# How does the most likely path of a continuously measured qubit follow from the stochastic action?

## Question

A qubit starts in a known state and is weakly monitored for a time $T$. I select the runs that end in a chosen final state, and I want the most likely path between the two states. For a measurement of $\sigma_z$ alone, the result I am trying to derive is that the optimal readout is $r=z+p_z(1-z^2)$, that it is constant in time, and that $z(t)$ is a hyperbolic tangent.

Where does the action come from, and what is $p_z$? How can $r$ be constant while $z$ changes? Is the stationary path a maximum of the probability? And what happens for a superconducting qubit whose $\sigma_x$ and $\sigma_z$ are monitored together?

## Answer

The action is the logarithm of the probability density of the measurement record, with the rule for updating the state imposed by Lagrange multipliers; $p_z$ is the multiplier for the $z$ component. I keep both detectors from the start, so that the measurement of $\sigma_z$ alone follows by removing one of them.

### 1. Premises

**The state.** Write the density matrix as

$$\rho=\tfrac12\left(1+x\sigma_x+y\sigma_y+z\sigma_z\right),$$

with Bloch vector $\mathbf q=(x,y,z)$. Its components are also written $q_j$, and $\mathbf e_j$ is the unit vector along axis $j$. The qubit Hamiltonian is zero in the frame in which the measured operators are defined, and there is no decoherence besides the measurement.

**The detectors.** Two detectors, labelled $j=x$ and $j=z$, monitor $\sigma_x$ and $\sigma_z$. They have unit efficiency and no memory. Divide the interval $T$ into $N$ steps of length $\delta t$. In each step each detector returns a real, dimensionless readout $r$ and acts on the qubit with the Kraus operator

$$M_j(r)=\left(\frac{\gamma_j\,\delta t}{2\pi}\right)^{1/4}\exp\left[-\frac{\gamma_j\,\delta t}{4}\,(r-\sigma_j)^2\right],\qquad \gamma_j=\frac1{\tau_j}. \tag{1}$$

The probability density of the readout and the state after it are given by the measurement postulate,

$$P_j(r|\rho)=\operatorname{Tr}\left(M_j\rho M_j^\dagger\right),\qquad \rho'=\frac{M_j\rho M_j^\dagger}{P_j(r|\rho)}. \tag{2}$$

In an eigenstate of $\sigma_j$ the readout is Gaussian, with mean $\pm1$ and variance $\tau_j/\delta t$. Both Gaussians integrate to one, so $\int M_j^\dagger M_j\,dr=1$. With the other detector off, the qubit stays in the eigenstate and successive readouts are independent, so their average over a time $t$ has variance $\tau_j/t$. This fixes the convention for the measurement time $\tau_j$.

**The meaning of "most likely".** A record, meaning the list of all readouts, determines the path of the state through (2). Among the records that lead from $\mathbf q_0$ to $\mathbf q_T$, I seek the one with the largest probability density with respect to the flat measure $\prod dr$ on the readouts. The path that this record generates is called the most likely path. The records compared are samples of bounded, piecewise continuous functions $r_j(t)$, held fixed as $\delta t\to0$.

### 2. One time step, and the continuum limit

Take the $z$ detector. Since $\sigma_z^2=1$, we have $(r-\sigma_z)^2=r^2+1-2r\sigma_z$, and the Kraus operator splits into a number and a matrix:

$$M_z=\left(\frac{\gamma_z\delta t}{2\pi}\right)^{1/4}e^{-\gamma_z\delta t\,(r^2+1)/4}\;e^{\epsilon\sigma_z/2},\qquad \epsilon=\gamma_z r\,\delta t .$$

The matrix is diagonal, so it multiplies the populations by $e^{\pm\epsilon}$ and leaves the off-diagonal elements as they are:

$$e^{\epsilon\sigma_z/2}\rho\,e^{\epsilon\sigma_z/2}=\frac12\begin{pmatrix}(1+z)e^{\epsilon}&x-iy\\ x+iy&(1-z)e^{-\epsilon}\end{pmatrix}.$$

The trace of this matrix is $C=\cosh\epsilon+z\sinh\epsilon$. Equation (2) therefore gives

$$P_z=\sqrt{\frac{\gamma_z\delta t}{2\pi}}\;e^{-\gamma_z\delta t\,(r^2+1)/2}\,C, \tag{3}$$

$$x'=\frac xC,\qquad y'=\frac yC,\qquad z'=\frac{z\cosh\epsilon+\sinh\epsilon}{C}. \tag{4}$$

For a bounded record $\epsilon$ is of order $\delta t$, and $C=1+\epsilon z+O(\delta t^2)$. Expanding (4) and the logarithm of (3) gives

$$\mathbf q'-\mathbf q=\epsilon\,(\mathbf e_z-z\,\mathbf q)+O(\delta t^2),$$

$$\ln P_z=\tfrac12\ln\frac{\gamma_z\delta t}{2\pi}-\frac{\gamma_z\delta t}{2}\left(r^2-2rz+1\right)+O(\delta t^2).$$

The same formulas hold for the $x$ detector with $x$ and $z$ exchanged. Whichever detector acts second sees a state that has moved by $O(\delta t)$, which changes its contribution by $O(\delta t^2)$. To first order the two contributions thus add, and their order does not matter.

There are $T/\delta t$ steps, so the remainders of order $\delta t^2$ add up to $O(\delta t)$ and vanish in the limit. The state then obeys the ordinary differential equation

$$\dot{\mathbf q}=\mathbf f(\mathbf q,r)=\sum_{j=x,z}\gamma_j r_j\,(\mathbf e_j-q_j\,\mathbf q). \tag{5}$$

The density of the whole record is the product of the conditional densities of its steps. Apart from a constant that is the same for all records, its logarithm tends to $\int_0^T F\,dt$, where

$$F(\mathbf q,r)=-\sum_{j=x,z}\frac{\gamma_j}{2}\left(r_j^2-2r_jq_j+1\right). \tag{6}$$

The problem is now to maximise $\int_0^T F\,dt$ subject to (5) and to the two end states.

### 3. The stochastic action and Hamilton's equations

Let $\Phi(\mathbf q_k,r_k)$ be the state after step $k$, where $r_k$ stands for both readouts of that step, and let $P(r_k|\mathbf q_k)$ be their density. The update is deterministic once the readouts are given, so the joint density of states and readouts is

$$\mathcal P=\prod_{k=0}^{N-1}P(r_k|\mathbf q_k)\;\delta^3\big(\mathbf q_{k+1}-\Phi(\mathbf q_k,r_k)\big),$$

with $\mathbf q_0$ fixed by the preparation and $\mathbf q_N=\mathbf q_T$ by the selection. Write each delta function as a Fourier integral,

$$\delta^3(\mathbf u)=\int\frac{d^3p}{(2\pi i)^3}\,e^{-\mathbf p\cdot\mathbf u},$$

where each component of $\mathbf p$ runs along the imaginary axis. To first order in $\delta t$, and without the constant found above, step $k$ contributes

$$-\mathbf p_k\cdot\left(\mathbf q_{k+1}-\mathbf q_k-\mathbf f\,\delta t\right)+F\,\delta t$$

to the exponent. Summing over the steps gives $\mathcal P\propto\int\mathcal Dp\;e^{S}$, with the stochastic action

$$S=\int_0^T\left(-\mathbf p\cdot\dot{\mathbf q}+H\right)dt,\qquad H=\mathbf p\cdot\mathbf f+F. \tag{7}$$

The action is linear in $\mathbf p$, and the coefficient of $\mathbf p$ vanishes when (5) holds. So $\mathbf p(t)$ is a Lagrange multiplier for the state update, and we look for stationary points at which it is real. On any path that obeys (5), the action reduces to $S=\int_0^T F\,dt$. The densities of two records with actions $S_1$ and $S_2$ are then in the ratio $e^{S_1-S_2}$.

Vary $\mathbf q$, $\mathbf p$ and the readouts independently, and integrate the term $-\mathbf p\cdot\delta\dot{\mathbf q}$ by parts:

$$\delta S=\int_0^T\left[\delta\mathbf p\cdot\left(\frac{\partial H}{\partial\mathbf p}-\dot{\mathbf q}\right)+\delta\mathbf q\cdot\left(\frac{\partial H}{\partial\mathbf q}+\dot{\mathbf p}\right)+\sum_j\delta r_j\frac{\partial H}{\partial r_j}\right]dt-\Big[\mathbf p\cdot\delta\mathbf q\Big]_0^T .$$

The boundary term is zero because both end states are fixed. The remaining variations are arbitrary, so stationarity requires

$$\dot{\mathbf q}=\frac{\partial H}{\partial\mathbf p},\qquad \dot{\mathbf p}=-\frac{\partial H}{\partial\mathbf q},\qquad \frac{\partial H}{\partial r_j}=0. \tag{8}$$

These are Hamilton's equations, with an algebraic condition for each readout. No boundary value is prescribed for $\mathbf p$: its initial value has to be chosen so that the path arrives at $\mathbf q_T$.

To make them explicit, abbreviate $w=\mathbf p\cdot\mathbf q$ and insert (5) and (6) into $H$:

$$H=\sum_{j=x,z}\gamma_j\left[r_j\,(q_j+p_j-q_jw)-\frac{r_j^2+1}{2}\right]. \tag{9}$$

This is a downward parabola in each $r_j$. Its maximum gives the **optimal readout**

$$r_j=q_j+p_j-q_j\,w. \tag{10}$$

For the $z$ detector, written out,

$$r_z=z+p_z(1-z^2)-z\,(xp_x+yp_y).$$

The first of equations (8) returns (5). For the second, differentiate (9) at fixed readouts, using $\partial w/\partial q_i=p_i$:

$$\dot p_i=\sum_{j=x,z}\gamma_jr_j\left[\delta_{ij}\,(w-1)+q_j\,p_i\right]. \tag{11}$$

The function $H$ has no explicit time dependence. In its total time derivative the terms in $\dot{\mathbf q}$ and $\dot{\mathbf p}$ cancel by (8), and the terms in $\dot r_j$ vanish because $\partial H/\partial r_j=0$. Hence $H$ keeps a constant value $E$, which has the dimension of a rate. Substituting (10) into (9) expresses it through the readouts:

$$E=\sum_{j=x,z}\frac{\gamma_j}{2}\left(r_j^2-1\right). \tag{12}$$

### 4. How the optimal readouts change in time

From (5) and (11),

$$\dot w=\dot{\mathbf p}\cdot\mathbf q+\mathbf p\cdot\dot{\mathbf q}=\sum_j\gamma_jr_j\,(q_jw-q_j+p_j).$$

Differentiating (10) gives $\dot r_i=\dot q_i(1-w)+\dot p_i-q_i\dot w$. In this expression the coefficient of $\gamma_jr_j$ is

$$(\delta_{ij}-q_iq_j)(1-w)+\delta_{ij}(w-1)+q_jp_i-q_i\,(q_jw-q_j+p_j).$$

The terms in $\delta_{ij}$ cancel each other, and so do the terms in $q_iq_j$. What remains is $q_jp_i-q_ip_j$, which is zero for $i=j$. With the abbreviation $\ell=zp_x-xp_z$, the result is

$$\dot r_x=\gamma_z\,\ell\,r_z,\qquad \dot r_z=-\gamma_x\,\ell\,r_x. \tag{13}$$

The rate of change of each optimal readout is proportional to the measurement rate of the *other* detector. With a single detector, the optimal readout is therefore constant.

### 5. Measuring $\sigma_z$ alone

Remove the $x$ detector by dropping its terms, and write $\tau_z=\tau_m$ and $r_z=r$. All the Kraus operators now commute with $\sigma_z$, and there is no Hamiltonian to disturb it, so this is a quantum nondemolition (QND) measurement. Assume $|z_0|<1$ and $|z_T|<1$.

Equation (5) becomes

$$\dot z=\frac{r}{\tau_m}(1-z^2),\qquad \dot x=-\frac{r}{\tau_m}\,zx,\qquad \dot y=-\frac{r}{\tau_m}\,zy. \tag{14}$$

By the first of these equations, $\sqrt{1-z^2}$ has the logarithmic derivative $-rz/\tau_m$, the same as $x$ and $y$. For any record, then,

$$x(t)=x_0\sqrt{\frac{1-z(t)^2}{1-z_0^2}},\qquad y(t)=y_0\sqrt{\frac{1-z(t)^2}{1-z_0^2}}. \tag{15}$$

A final state that can be reached is thus specified by $z_T$. Moreover $F$ contains neither $x$ nor $y$, so these two components need no multipliers. We set $p_x=p_y=0$, which solves their equations in (11). Then $w=zp_z$, and (10) and (11) reduce to

$$\boxed{\,r=z+p_z(1-z^2)\,},\qquad \dot p_z=\frac{r}{\tau_m}\,(2zp_z-1). \tag{16}$$

The changes of $z$ and $p_z$ compensate in the readout, as (13) requires:

$$\dot r=(1-2zp_z)\,\dot z+(1-z^2)\,\dot p_z=\frac{r}{\tau_m}(1-z^2)\big[(1-2zp_z)+(2zp_z-1)\big]=0 .$$

Call the constant value $\bar r$. Since $d(\operatorname{artanh}z)/dz=1/(1-z^2)$, the first of equations (14) says

$$\frac{d}{dt}\operatorname{artanh}z=\frac{r}{\tau_m}. \tag{17}$$

With $r=\bar r$, the quantity $\operatorname{artanh}z$ is linear in time, and the condition $z(T)=z_T$ fixes its slope:

$$\boxed{\,z(t)=\tanh\left(\frac{\bar r\,t}{\tau_m}+\operatorname{artanh}z_0\right),\qquad \bar r=\frac{\tau_m}{T}\left(\operatorname{artanh}z_T-\operatorname{artanh}z_0\right)\,} \tag{18}$$

The other two Bloch components follow from (15). The multiplier is $p_z=(\bar r-z)/(1-z^2)$. It is the departure of the readout from the expectation value of $\sigma_z$, divided by the variance of $\sigma_z$ in the current state.

**This path is the global maximum.** Take any record $r(t)$ that leads from $z_0$ to $z_T$. Integrating (17) shows that its time average equals $\bar r$, and therefore

$$\int_0^T r^2\,dt=\bar r^2T+\int_0^T(r-\bar r)^2\,dt .$$

The cross term in (6) is fixed by the end points, because (14) turns it into an integral over $z$:

$$\int_0^T\frac{rz}{\tau_m}\,dt=\int_{z_0}^{z_T}\frac{z\,dz}{1-z^2}=\frac12\ln\frac{1-z_0^2}{1-z_T^2}.$$

Adding the pieces gives the action of this arbitrary record:

$$S=\frac12\ln\frac{1-z_0^2}{1-z_T^2}-\frac{T\,(\bar r^2+1)}{2\tau_m}-\frac1{2\tau_m}\int_0^T(r-\bar r)^2\,dt. \tag{19}$$

The first two terms are common to all records with these end points. The last is zero for the constant record and negative for any record that differs from it over a finite time. Under the premises of section 1, (18) is therefore the most likely path for every $T>0$ and every pair $z_0,z_T$ strictly between $-1$ and $1$.

### 6. Measuring $\sigma_x$ and $\sigma_z$ together

**Reduction to one angle.** Now let both rates be positive. Equation (5) gives

$$\dot y=-y\sum_j\gamma_jr_jq_j,\qquad \frac{d|\mathbf q|^2}{dt}=2\left(1-|\mathbf q|^2\right)\sum_j\gamma_jr_jq_j .$$

A pure state in the $xz$ plane thus remains pure and remains in that plane. Take the initial and final states to be of this kind, and put $x=\sin\theta$ and $z=\cos\theta$. Both the $x$ and the $z$ component of (5) are then satisfied if

$$\dot\theta=\gamma_xr_x\cos\theta-\gamma_zr_z\sin\theta. \tag{20}$$

On this circle $\mathbf p\cdot\dot{\mathbf q}=(p_x\cos\theta-p_z\sin\theta)\,\dot\theta=\ell\,\dot\theta$. The quantity $\ell$ of (13) is therefore the momentum conjugate to $\theta$. Using $x^2+z^2=1$ in (10), the optimal readouts become

$$r_x=\sin\theta+\ell\cos\theta,\qquad r_z=\cos\theta-\ell\sin\theta. \tag{21}$$

Define two functions of the angle,

$$D=\gamma_x\cos^2\theta+\gamma_z\sin^2\theta,\qquad b=(\gamma_x-\gamma_z)\sin\theta\cos\theta .$$

They satisfy $D>0$ and $dD/d\theta=-2b$. Inserting (21) into (20) gives $\dot\theta=b+D\ell$. In (6), write $r_j^2-2r_jq_j+1=(r_j-q_j)^2+1-q_j^2$; then (21) gives $F=-D(\ell^2+1)/2$. The conserved quantity $H=\ell\dot\theta+F$ is

$$E=\tfrac12D\,(\ell^2-1)+b\,\ell. \tag{22}$$

**Solution by quadrature.** Square the angular velocity and use (22) to eliminate $\ell$:

$$\dot\theta^2=b^2+2D\left(b\ell+\tfrac12D\ell^2\right)=b^2+D^2+2DE .$$

In $b^2+D^2$ the terms proportional to $\gamma_x\gamma_z$ cancel, leaving $\gamma_x^2\cos^2\theta+\gamma_z^2\sin^2\theta$. Hence $|\dot\theta|=v(\theta)$, where

$$v(\theta)=\sqrt{\gamma_x(\gamma_x+2E)\cos^2\theta+\gamma_z(\gamma_z+2E)\sin^2\theta}. \tag{23}$$

I restrict the solution to $E>-\tfrac12\min(\gamma_x,\gamma_z)$, so that $v$ is positive around the whole circle and the motion has no turning points. I also take $0<\theta_T-\theta_0<\pi$; the opposite sense follows by the reflection $\theta\to-\theta$, $r_x\to-r_x$. Separating variables in $\dot\theta=v$ gives

$$t(\theta)=\int_{\theta_0}^{\theta}\frac{d\theta'}{v(\theta')},\qquad t(\theta_T)=T,\qquad \ell=\frac{v-b}{D}. \tag{24}$$

The middle equation determines $E$. As $E$ increases, $v$ increases at every angle, and the travel time falls monotonically to zero. There is consequently one root for each $T$ below the limit that the travel time approaches at the lower bound on $E$. With $E$ known, (24) gives the path and (21) gives the two readouts.

For equal rates, $\gamma_x=\gamma_z=1/\tau$, we have $b=0$ and $D=1/\tau$, and $v$ is independent of the angle. The state then rotates uniformly, with the constant momentum $\ell=\tau(\theta_T-\theta_0)/T$. By (21), the pair of readouts rotates with it.

**This path is also the global maximum.** Take an arbitrary record, and write its departures from the expectation values as $\xi_x=r_x-\sin\theta$ and $\xi_z=r_z-\cos\theta$. Equations (6) and (20) read

$$F=-\tfrac12\left(\gamma_x\xi_x^2+\gamma_z\xi_z^2\right)-\tfrac12D,\qquad \dot\theta-b=\gamma_x\xi_x\cos\theta-\gamma_z\xi_z\sin\theta .$$

Multiplying out both sides verifies the identity

$$D\left(\gamma_x\xi_x^2+\gamma_z\xi_z^2\right)=(\dot\theta-b)^2+\gamma_x\gamma_z\,\eta^2,\qquad \eta=\xi_x\sin\theta+\xi_z\cos\theta .$$

Insert it into $F$, and replace $b^2+D^2$ by $v^2-2DE$, with $E$ the root of (24). Completing the square in $|\dot\theta|$ gives

$$F=E+\frac{b\,\dot\theta}{D}-\frac{v\,|\dot\theta|}{D}-\frac{(|\dot\theta|-v)^2}{2D}-\frac{\gamma_x\gamma_z\,\eta^2}{2D}. \tag{25}$$

Now integrate over time, term by term. The first term gives $ET$. The second is the time derivative of $-\tfrac12\ln D$, so it is fixed by the end states. The last two terms are at most zero.

For the third term, a path that ends at $\theta_T$ has to cross every angle between $\theta_0$ and $\theta_T$. The integral of $v|\dot\theta|/D$ over time is then at least the integral of $v/D$ over that arc. A path that reaches the same state at $\theta_T+2\pi n$, with an integer $n\neq0$, crosses an arc longer than $\pi$. Since $v/D$ is positive and has period $\pi$, such a path gives a strictly larger integral. Every record that connects the two states therefore obeys

$$S\le S_*=ET-\int_{\theta_0}^{\theta_T}\frac{v}{D}\,d\theta-\frac12\ln\frac{D(\theta_T)}{D(\theta_0)}. \tag{26}$$

Equality requires $\dot\theta=v$ and $\eta=0$. The first condition is the path (24). The second says that $(\xi_x,\xi_z)$ is proportional to $(\cos\theta,-\sin\theta)$, which is the form (21) of the readouts. The solution of Hamilton's equations is thus the most likely path, under the premises of section 1, for pure end states in the $xz$ plane and the stated ranges of $E$ and $\theta_T-\theta_0$.

### 7. Numerical illustration: a superconducting qubit with both detectors on

Model the superconducting qubit as the two-level system of section 1, with assumed measurement times $\tau_z=$ 400 ns and $\tau_x=$ 800 ns. The numbers below belong to this model. Prepare the qubit at $\theta_0=\pi/6$ and select the runs that end at $\theta_T=2\pi/3$ after $T=$ 500 ns. The end points thus have $z_0=\sqrt3/2$ and $z_T=-1/2$.

Solving $t(\theta_T)=T$ in (24) gives $E\tau_z=$ 0.442. This is positive, so it lies in the range for which (26) was proved. Equations (21), (23) and (24) then give the path and its readouts. For comparison, the last column gives the time at which the QND path (18) passes through the same state when the $x$ detector is off.

| $\theta$ | $t$ (ns) | $\ell$ | $r_x$ | $r_z$ | $t$ with $x$ detector off (ns) |
|---|---|---|---|---|---|
| $\pi/6$ | 0 | 1.94 | 2.18 | -0.10 | 0 |
| $\pi/3$ | 186 | 1.69 | 1.71 | -0.96 | 206 |
| $\pi/2$ | 343 | 1.37 | 1.00 | -1.37 | 353 |
| $2\pi/3$ | 500 | 1.19 | 0.27 | -1.53 | 500 |

With the $x$ detector off, the optimal readout stays at $\bar r=$ −1.49 throughout. With both detectors on, $r_z$ moves from -0.10 to -1.53, while the pair $(r_x,r_z)$ stays on the ellipse (12). At the start, the $x$ term of (20) supplies a fraction 0.95 of the angular velocity. At $\theta=\pi/2$ the state is an eigenstate of $\sigma_x$, that term vanishes, and the $z$ detector supplies all of it.

Both optimal readouts fall steadily along the path when the two detectors are on, as (13) requires, whereas with the $x$ detector off the readout stays at $\bar r$ although $z=\cos\theta$ passes through the same values. The figure shows the readouts (21), together with $z$ and $\bar r$, against the angle from $\theta_0=\pi/6$ to $\theta_T=2\pi/3$, for $\tau_z=$ 400 ns, $\tau_x=$ 800 ns and $T=$ 500 ns.

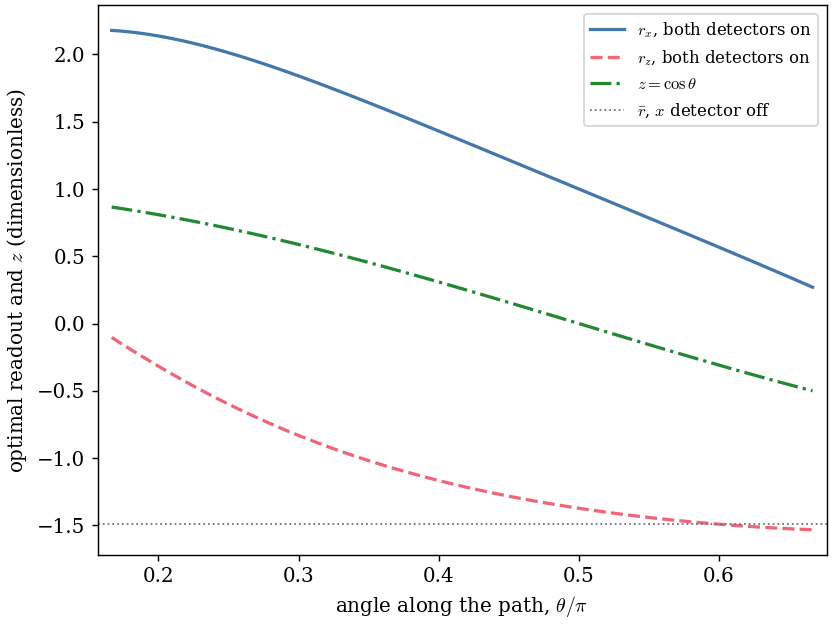

The action (26) of the most likely path is $S_*=$ −1.87. The same final state can also be reached the other way round the circle, at the angle $\theta_T-2\pi$. By (25), the best record of that kind has $\dot\theta=-v$, and its travel time and action are given by the integrals in (24) and (26) taken from $\theta_T-2\pi$ to $\theta_0$. This gives $E\tau_z=$ 10.2 and $S=$ −13.8. The probability density of that record is 6.6 × 10⁻⁶ times the density of the most likely one.